APPARENT WEIBULL SLOPE UNDER DIE-TO-DIE SPACING VARIATION

1. MODEL AND RESULT

A comb capacitor has nominal line spacing s0. Each die carries one comb, stressed at constant voltage until its dielectric breaks down at time t. ln t means the natural logarithm of t divided by a fixed unit of time.

Premises:
(a) On a die whose spacing is s0 + δ, life is Weibull with slope B:
P(life > t | δ) = exp[−(t/η(δ))^B], B > 0.
(b) B is the same on every die. The scale η follows the spacing:
ln η(δ) = ln η0 + gδ.
Here g is the change of ln life per unit length of spacing.
(c) δ is common to the whole comb and varies from die to die as a Gaussian of mean 0 and standard deviation σ.
(d) Different dies are independent.

An equivalent form of (a) is
t = η(δ) X^(1/B), with X exponential of mean 1 and independent of δ.
Check: life exceeds t when X > (t/η)^B, which has probability exp[−(t/η)^B].
Taking logarithms,
ln t = ln η0 + gδ + (1/B) ln X. (1)

Result to be derived:
Var(ln t) = π²/(6B²) + g²σ². (2)

At σ = 0 this reads SD(ln t) = π/(B√6), with SD the standard deviation. The moment-based slope is defined by applying that relation to the whole population:
B_app = π/[√6 · SD(ln t)].
Inserting (2) and taking π/(B√6) out of the root gives
B_app = B/√(1 + q), q = 6B²g²σ²/π². (3)
q is the ratio of the spacing variance g²σ² to the intrinsic variance π²/(6B²).

2. ROUTE 1: THE LOGARITHM OF THE MOMENTS

Idea: t^k = exp(k ln t), so the logarithm of the mean of t^k generates the cumulants of ln t. Its second derivative at k = 0 is the variance.

Step 1. Fix δ. The Weibull density is (B/t)(t/η)^B exp[−(t/η)^B]. Substitute u = (t/η)^B, so that t = η u^(1/B) and the density times dt becomes e^(−u) du:
E[t^k | δ] = η^k ∫₀^∞ u^(k/B) e^(−u) du = η^k Γ(1 + k/B), for k > −B.

Step 2. Average over dies. By (b), η^k = η0^k exp(kgδ). Completing the square in the Gaussian integral gives
E[exp(kgδ)] = exp(k²g²σ²/2).
Hence
E[t^k] = η0^k Γ(1 + k/B) exp(k²g²σ²/2).

Step 3. Take the logarithm:
K(k) = k ln η0 + ln Γ(1 + k/B) + k²g²σ²/2. (4)
K is finite on an open interval around k = 0, so all moments of ln t exist and the derivatives of K at 0 are its cumulants.

Step 4. Expand ln Γ. The Weierstrass product gives, for x > −1,
ln Γ(1 + x) = −γx + Σ [x/n − ln(1 + x/n)], n = 1, 2, 3, ...
with γ Euler's constant. Differentiating twice,
d²/dx² ln Γ(1 + x) = Σ 1/(n + x)².
At x = 0 this is Euler's sum, Σ 1/n² = π²/6.

Step 5. Differentiate (4). With x = k/B each derivative in k brings a factor 1/B:
K′(0) = ln η0 − γ/B, the mean of ln t;
K″(0) = π²/(6B²) + g²σ², the variance.
This is (2), and (3) follows.

3. ROUTE 2: PAIRS OF DIES

Idea: for two independent variables with the same law and finite variance, the mean squared difference is twice the variance. The difference of two log lives is a logistic variable divided by B, plus a spacing term, and neither the mean of ln t nor the gamma function is needed.

Step 1. Take two dies with lives t₁ and t₂. By (1),
D = ln t₁ − ln t₂ = L/B + g(δ₁ − δ₂), L = ln(X₁/X₂).
η0 has cancelled.

Step 2. Find the law of L. For r > 0,
P(X₁ > rX₂) = ∫₀^∞ e^(−x) e^(−rx) dx = 1/(1 + r).
With r = e^l,
P(L > l) = 1/(1 + e^l).
This is the logistic distribution. Its density e^l/(1 + e^l)² is even in l, so E[L] = 0.

Step 3. Find E[L²]. By evenness it is twice the integral of l² times the density over l > 0. Integrate by parts; the boundary terms vanish:
E[L²] = 4 ∫₀^∞ l/(e^l + 1) dl.
Expand 1/(e^l + 1) = e^(−l) − e^(−2l) + e^(−3l) − ... for l > 0. Since ∫₀^∞ l e^(−nl) dl = 1/n² and Σ 1/n² converges, the series may be integrated term by term:
E[L²] = 4(1 − 1/2² + 1/3² − 1/4² + ...).
The alternating sum equals the full sum π²/6 minus twice its even terms. The even terms add up to one quarter of the full sum, so the alternating sum is π²/12. Therefore
E[L²] = π²/3.

Step 4. Square D and average:
E[D²] = E[L²]/B² + (2g/B) E[L(δ₁ − δ₂)] + g² E[(δ₁ − δ₂)²].
The middle term is zero, because L is independent of the shifts and has mean 0. The last mean is 2σ², because the shifts are independent of each other. So
E[D²] = π²/(3B²) + 2g²σ².

Step 5. Halve it:
Var(ln t) = π²/(6B²) + g²σ².
This is (2) again, and (3) follows.

4. WHAT EACH ROUTE ASSUMES

Shared by both:
- Weibull life at fixed spacing, with one B for all dies.
- ln η linear in δ.
- X independent of δ. Without this, (1) adds the term (2g/B) Cov(δ, ln X) to the variance.
- Euler's sum Σ 1/n² = π²/6.

Route 1 alone:
- The Gaussian form of δ, used in Step 2 to average exp(kgδ).
- The Weierstrass product for Γ.
- In return it gives every cumulant of ln t. The Gaussian shift enters the second cumulant and no higher one.

Route 2 alone:
- Two independent dies drawn from the same population.
- A finite variance σ² of the shift. The Gaussian form is not used, so (2) and (3) hold for any spacing law of that variance under the shared premises.
- In return it gives the variance and leaves the higher cumulants undetermined.

5. A MODEL SiCOH COMB AT TWO FIELDS

The comb is a model; its parameters are assumed and are not measured properties of SiCOH. Compare nominal fields of 4 MV/cm (high) and 2 MV/cm (low) at the same nominal spacing.

Assumed life law: ln η = C − aE, with E = V/(s0 + δ) at fixed voltage V and C a constant. Premise (b) is met by replacing this law with its tangent at δ = 0. Since dE/dδ = −V/s0² there,
g = aV/s0² = aE0/s0, E0 = V/s0. (5)
g is positive: a wider gap lengthens life. At fixed a and s0 it is proportional to the nominal field.

Assumed values:
a = 4 cm/MV
s0 = 40 nm
σ = 2 nm
B = 2 at both fields

High field:
V = 16 V
g = 0.400 nm⁻¹
q = 1.56
B_app = 1.25

Low field:
V = 8 V
g = 0.200 nm⁻¹
q = 0.389
B_app = 1.70

Doubling the field doubles g and multiplies q by 4. The apparent slope is lower at the high field although B is the same. A fall of B_app with field therefore does not by itself prove a change of B.

Ceiling. Letting B → ∞ in (3) leaves B_app → π/(√6 |g|σ), and every finite B gives less. For this comb the ceiling is 1.60 at the high field and 3.21 at the low field.

The high-field curve levels off at a smaller B than the low-field curve. Plotted is B_app from (3) against B at 4 and 2 MV/cm, with a = 4 cm/MV, s0 = 40 nm and σ = 2 nm held fixed; the line for σ = 0 is B_app = B. Each curve runs close to this line at small B and approaches its own ceiling at large B, where B_app says little about B.

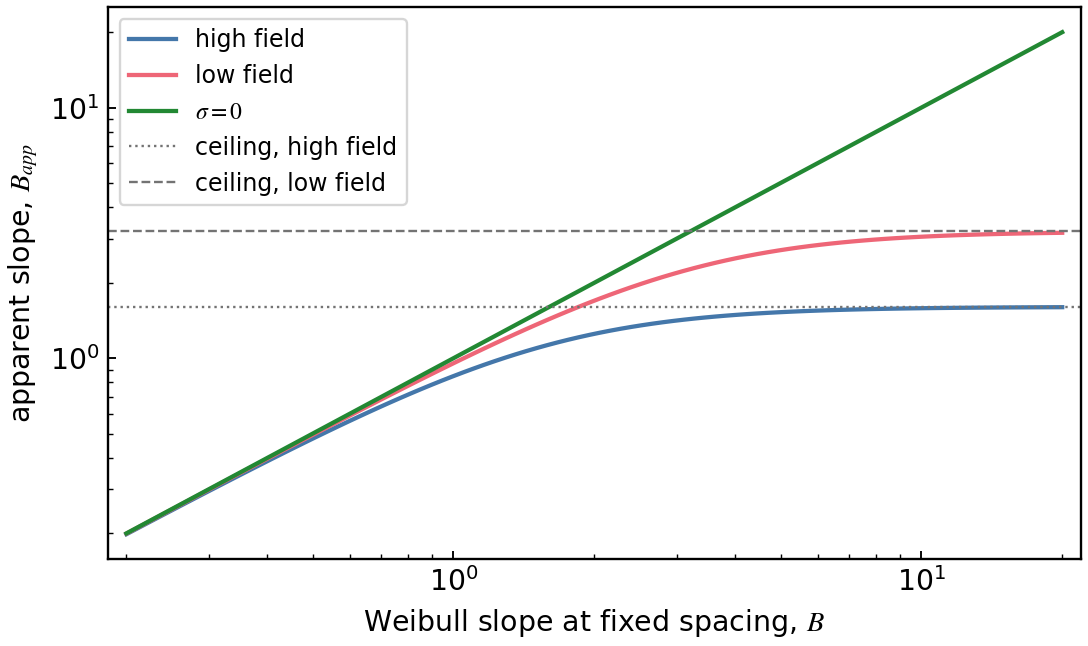

6. RECOVERING B FROM TWO FIELDS

Square and invert (3):
1/B_app² = 1/B² + 6g²σ²/π².
With B and σ the same at both fields, this is a straight line in g² with intercept 1/B². Let ρ = g_high/g_low. Eliminating σ gives
1/B² = (ρ²/B_low² − 1/B_high²)/(ρ² − 1), (6)
where B_low and B_high are the apparent slopes. Subtracting the two lines gives
σ² = π²(1/B_high² − 1/B_low²)/[6(g_high² − g_low²)].

For the model comb ρ = 2. The two apparent slopes above return B = 2 and σ = 2 nm, the values put in.

ρ depends on the life law. For ln η = C − bE^p the tangent slope is g = pbE0^p/s0, so doubling the field gives ρ = 2^p. The case p = 1 is (5); a square-root law, p = 1/2, gives ρ = √2.

7. B_app IS NOT THE SLOPE OF THE EARLY FAILURES

The mixed population is not Weibull when gσ ≠ 0. Differentiating (4) three times gives the third cumulant −2ζ(3)/B³, with ζ(3) = Σ 1/n³. A Weibull population of slope B_app would have −2ζ(3)/B_app³, which differs because B_app < B.

Early times. Put u = (t/η0)^B exp(−Bgδ). The failed fraction is
F(t) = E[1 − e^(−u)].
The ratio (1 − e^(−u))/u lies between 0 and 1 for u > 0 and tends to 1 as u → 0. The mean of exp(−Bgδ) is finite, so dominated convergence gives
F(t)/(t/η0)^B → exp(B²g²σ²/2) as t → 0. (7)
Also t dF/dt = B E[u e^(−u)], and the same argument gives (t/F) dF/dt → B. Because −ln(1 − F) tends to F for small F, the local slope of the Weibull plot tends to B, not to B_app.

By (7), spacing variation multiplies the earliest failed fraction by 3.60 at the high field and by 1.38 at the low field in the model comb.

Matched Weibull. Choose slope B_app and the scale that reproduces the mean of ln t:
ln η_app = ln η0 + γ(1/B_app − 1/B).
Its failed fraction falls as t^(B_app) for t → 0, while F falls as t^B. The ratio of matched to mixed fraction therefore grows without bound as t → 0. At the high field and t = η0/100, the mixed population has F = 3.59 × 10⁻⁴, and the matched Weibull gives 0.00253. Extrapolating with B_app overstates the failed fraction there.

8. SEVERAL COMBS ON EACH DIE

Let m dies carry n combs each, N = mn in total with N ≥ 2. Combs on one die share δ but have independent X. Let S² be the sample variance of all N values of ln t, with divisor N − 1. It equals half the mean squared difference over all pairs.

A pair on different dies contributes π²/(6B²) + g²σ² on average, by Route 2. A pair on the same die has δ₁ = δ₂ and contributes π²/(6B²). For a given comb, N − n of the other N − 1 combs sit on different dies. Hence
E[S²] = π²/(6B²) + g²σ² (N − n)/(N − 1). (8)

- n = 1: the factor is 1, and E[S²] is the variance (2).
- m = 1: the factor is 0. The spacing term drops out, and E[S²] is the intrinsic variance that belongs to B.

The variance within dies thus measures B, and the variance over single combs from different dies measures B_app.